# Stress relaxation in a strained silicon strip between two fin cuts

## Problem

A long silicon strip (a fin) of thickness $h$ = 10 nm and width $w$ lies on a buried oxide of thickness $t$ = 20 nm, which rests on a substrate. The strip runs along [110], and its top face is (001). It carries a uniform tensile stress $\sigma_0$ = 1.2 GPa along its length, and the oxide is free of shear. Two cuts then isolate a segment of length $L$ = 100 nm.

The stiffness constants of silicon are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa (compiled values, Oses 2018). For the oxide take an assumed shear modulus $G$ = 30 GPa. All results that depend on $G$ are results for the model defined by this value and by the following premises.

1. Strip and oxide are linearly elastic, and strains are small.
2. The strip acts as a bar in uniaxial stress. Its axial stress and axial displacement are uniform over the cross-section, it contracts freely in width and thickness, and it does not bend.
3. The oxide that carries load has the width of the strip. Each slice of it deforms in simple shear, independently of its neighbours.
4. The substrate is rigid, and neither interface slips.
5. The cut faces are free of traction.

**(a)** Find Young's modulus $E$ along the strip and the axial strain before cutting.

**(b)** Derive the stress $\sigma(x)$ after cutting, with $x$ measured from the centre of the segment, and evaluate the relaxation length.

**(c)** Find the stress at the centre, its average over a centred channel of length $L_g$ = 20 nm, and its average over the whole segment.

**(d)** Find the displacement of the ends and the largest shear stress in the oxide. Check the force balance on half of the segment.

**(e)** A fraction $f$ = 0.9 of $\sigma_0$ is to be kept. How long must the segment be to keep it at the centre? How far from a single cut in a very long strip is it reached? Which oxide thickness would keep it at the centre of the original segment?

## Solution

Tension is positive. The displacement $u(x)$ is positive along $+x$ and is measured from the stressed state before cutting. The segment occupies $-L/2 \le x \le L/2$.

### (a) Modulus along the strip

In the cubic axes, a uniaxial stress $\sigma$ along [110] has the components $\sigma_{11}=\sigma_{22}=\sigma_{12}=\sigma/2$, and the others vanish. By symmetry $\varepsilon_{11}=\varepsilon_{22}$, and the condition $\sigma_{33}=0$ gives $\varepsilon_{33}=-2(C_{12}/C_{11})\,\varepsilon_{11}$. Hooke's law for $\sigma_{11}$ then reads

$$\frac{\sigma}{2}=M\varepsilon_{11},\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}=180.2\ \text{GPa}.$$

The tensor shear strain is $\varepsilon_{12}=\sigma_{12}/(2C_{44})=\sigma/(4C_{44})$. The strain along [110] is the projection $\varepsilon=\tfrac12(\varepsilon_{11}+\varepsilon_{22})+\varepsilon_{12}$, and $E=\sigma/\varepsilon$, so

$$\frac1E=\frac{1}{2M}+\frac{1}{4C_{44}}=\frac{1}{2\times 180.2\ \text{GPa}}+\frac{1}{4\times 79.51\ \text{GPa}}.$$

This gives **$E$ = 169 GPa**. The axial strain before cutting is $\sigma_0/E$ = **0.710 %**.

### (b) Stress profile

Cutting changes the axial strain by $du/dx$, so the stress becomes

$$\sigma(x)=\sigma_0+E\,\frac{du}{dx}. \tag{1}$$

The top of the oxide moves with the strip while its bottom stays fixed. Its shear strain is therefore $u/t$, and its shear stress is

$$\tau(x)=\frac{G}{t}\,u(x). \tag{2}$$

Consider a slice of the strip between $x$ and $x+dx$. The neighbouring silicon pulls on it with the net force $wh\,(d\sigma/dx)\,dx$. The oxide opposes the displacement with the force $-\tau w\,dx$. The sum vanishes in equilibrium, and the width cancels:

$$h\,\frac{d\sigma}{dx}=\tau. \tag{3}$$

Inserting (1) and (2) into (3) gives

$$\frac{d^2u}{dx^2}=\frac{u}{k^2},\qquad k=\sqrt{\frac{Eht}{G}}, \tag{4}$$

where $k$ is the relaxation length. The general solution is $u=A\sinh(x/k)+B\cosh(x/k)$.

Write $a=L/(2k)$. The free faces require $\sigma(\pm L/2)=0$, which by (1) means

$$\sigma_0+\frac{E}{k}\,(A\cosh a\pm B\sinh a)=0.$$

The difference of these two conditions gives $B=0$, and their sum gives $A=-\sigma_0k/(E\cosh a)$. Hence

$$u(x)=-\frac{\sigma_0k}{E}\,\frac{\sinh(x/k)}{\cosh a}, \tag{5}$$

and (1) yields, under premises 1 to 5,

$$\boxed{\sigma(x)=\sigma_0\left[1-\frac{\cosh(x/k)}{\cosh\big(L/(2k)\big)}\right]} \tag{6}$$

With the data,

$$k=\sqrt{\frac{169\ \text{GPa}\times 10\ \text{nm}\times 20\ \text{nm}}{30\ \text{GPa}}}=33.6\ \text{nm}.$$

The segment thus has $a$ = 1.490, $\cosh a$ = 2.331 and $\tanh a$ = 0.903.

### (c) Retained stress

Since $\cosh(x/k)$ is smallest at $x=0$, the stress is largest at the centre:

$$\sigma(0)=\sigma_0\left(1-\frac{1}{\cosh a}\right)=1.2\ \text{GPa}\times 0.571=0.685\ \text{GPa}. \tag{7}$$

The integral of $\cosh(x/k)$ from $-L_g/2$ to $L_g/2$ is $2k\sinh(L_g/(2k))$. The channel average of (6) is therefore

$$\bar\sigma_g=\sigma_0\left[1-\frac{2k}{L_g}\,\frac{\sinh\big(L_g/(2k)\big)}{\cosh a}\right]=1.2\ \text{GPa}\times 0.565=0.678\ \text{GPa}.$$

Setting $L_g=L$ gives the average over the segment:

$$\bar\sigma=\sigma_0\left(1-\frac{\tanh a}{a}\right)=1.2\ \text{GPa}\times 0.394=0.472\ \text{GPa}.$$

The model segment keeps **57.1 %** of the initial stress at its centre, **56.5 %** over the channel and **39.4 %** over its whole length. These fractions do not depend on $\sigma_0$.

### (d) End displacement and oxide shear

At $x=L/2$, equation (5) gives

$$u(L/2)=-\frac{\sigma_0k}{E}\tanh a=-\frac{1.2\ \text{GPa}\times 33.6\ \text{nm}}{169\ \text{GPa}}\times 0.903=−0.215\ \text{nm}.$$

Because $u$ is odd in $x$, each end moves **0.215 nm towards the centre**.

By (4), $Gk/(Et)=h/k$, so (2) and (5) combine to

$$\tau(x)=-\sigma_0\,\frac hk\,\frac{\sinh(x/k)}{\cosh a}. \tag{8}$$

Its magnitude grows with $|x|$ and is largest at the cuts:

$$|\tau|_{\max}=\sigma_0\,\frac hk\tanh a=1.2\ \text{GPa}\times\frac{10\ \text{nm}}{33.6\ \text{nm}}\times 0.903=323\ \text{MPa}.$$

Equations (5), (6) and (8) give the following profile on the right half.

| $x$ (nm) | $\sigma$ (GPa) | $u$ (nm) | $\tau$ (MPa) |
|---|---|---|---|
| 0 | 0.685 | 0 | 0 |
| 12.5 | 0.649 | -0.039 | -58 |
| 25.0 | 0.536 | -0.083 | -125 |
| 37.5 | 0.329 | -0.140 | -209 |
| 50.0 | 0 | -0.215 | -323 |

The oxide pulls the right half along $+x$ with a force per unit width of

$$-\int_0^{L/2}\tau\,dx=\sigma_0h\,\frac{\cosh a-1}{\cosh a}=6.85\ \text{N/m}.$$

By (7) this equals $h\,\sigma(0)$, the force per unit width with which the left half pulls it along $-x$. The forces balance.

### (e) Keeping the fraction $f$

**Segment length.** By (7), $\sigma(0)\ge f\sigma_0$ is equivalent to $\cosh a\ge 1/(1-f)$, that is, to

$$a\ge a_f=\operatorname{arcosh}\frac{1}{1-f}=2.993.$$

The shortest segment that meets the requirement has

$$L_f=2k\,a_f=2\times 33.6\ \text{nm}\times 2.993=201\ \text{nm}.$$

**Distance from a single cut.** Let $d=L/2-x$ be the distance from the right cut. The addition theorem for the hyperbolic cosine turns (6) into

$$\frac{\sigma}{\sigma_0}=1-\cosh\frac dk+\tanh a\,\sinh\frac dk.$$

For $L\to\infty$ at fixed $d$, $\tanh a\to1$ and $\sigma/\sigma_0\to1-e^{-d/k}$. The fraction $f$ is reached at

$$d_f=k\ln\frac{1}{1-f}=33.6\ \text{nm}\times 2.303=77.3\ \text{nm}.$$

The length $L_f$ exceeds $2d_f$ by 46.4 nm, because both cuts relax the centre of a finite segment.

**Oxide thickness.** At fixed $L$, the condition $a\ge a_f$ requires $k\le L/(2a_f)$. Solving (4) for $t$ gives the largest admissible thickness,

$$t_f=\frac{G}{Eh}\left(\frac{L}{2a_f}\right)^2=\frac{30\ \text{GPa}\times(16.7\ \text{nm})^2}{169\ \text{GPa}\times 10\ \text{nm}}=4.95\ \text{nm}.$$

In this model the 100 nm segment on 20 nm of oxide falls short of the requirement. It meets it if it is lengthened to at least **201 nm**, or if the oxide is thinned to at most **4.95 nm**.

The segment length $L$ is varied in the figure, which shows the centre stress $\sigma(0)$ and the segment average $\bar\sigma$ for $\sigma_0$ = 1.2 GPa, $h$ = 10 nm and $G$ = 30 GPa. On 20 nm of oxide the centre stress reaches $f\sigma_0$ = 1.08 GPa at $L_f$ = 201 nm, while the average, which includes the relaxed ends, stays well below it. On oxide thinned to $t_f$ = 4.95 nm the centre stress rises faster and reaches the same level at the original length of 100 nm.

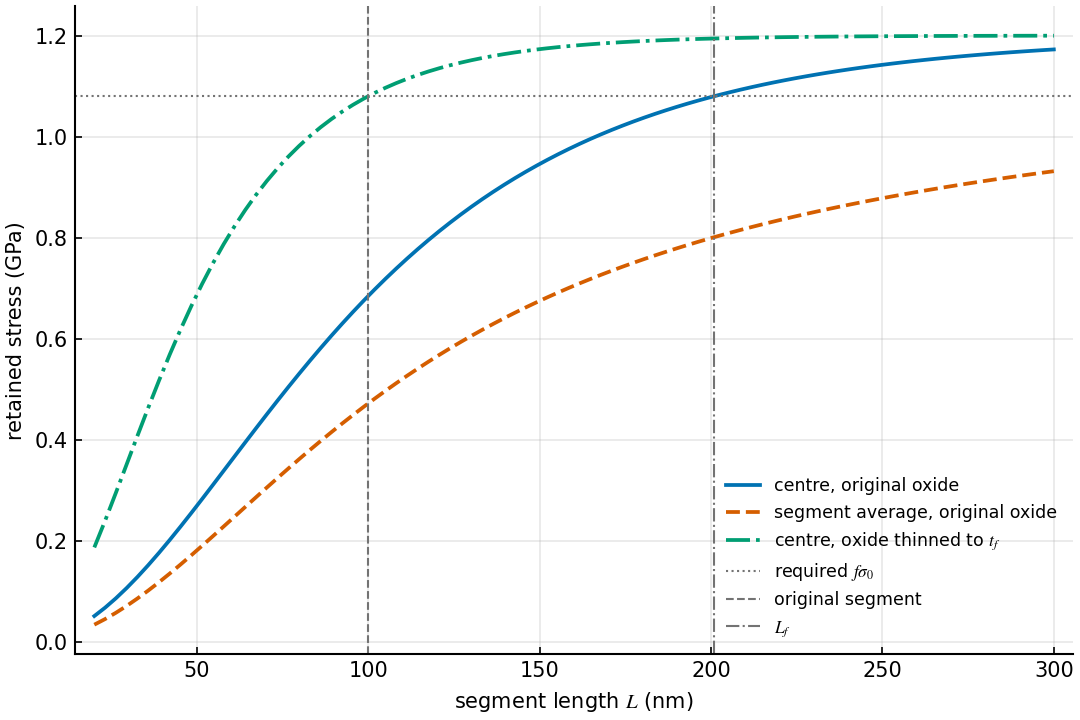

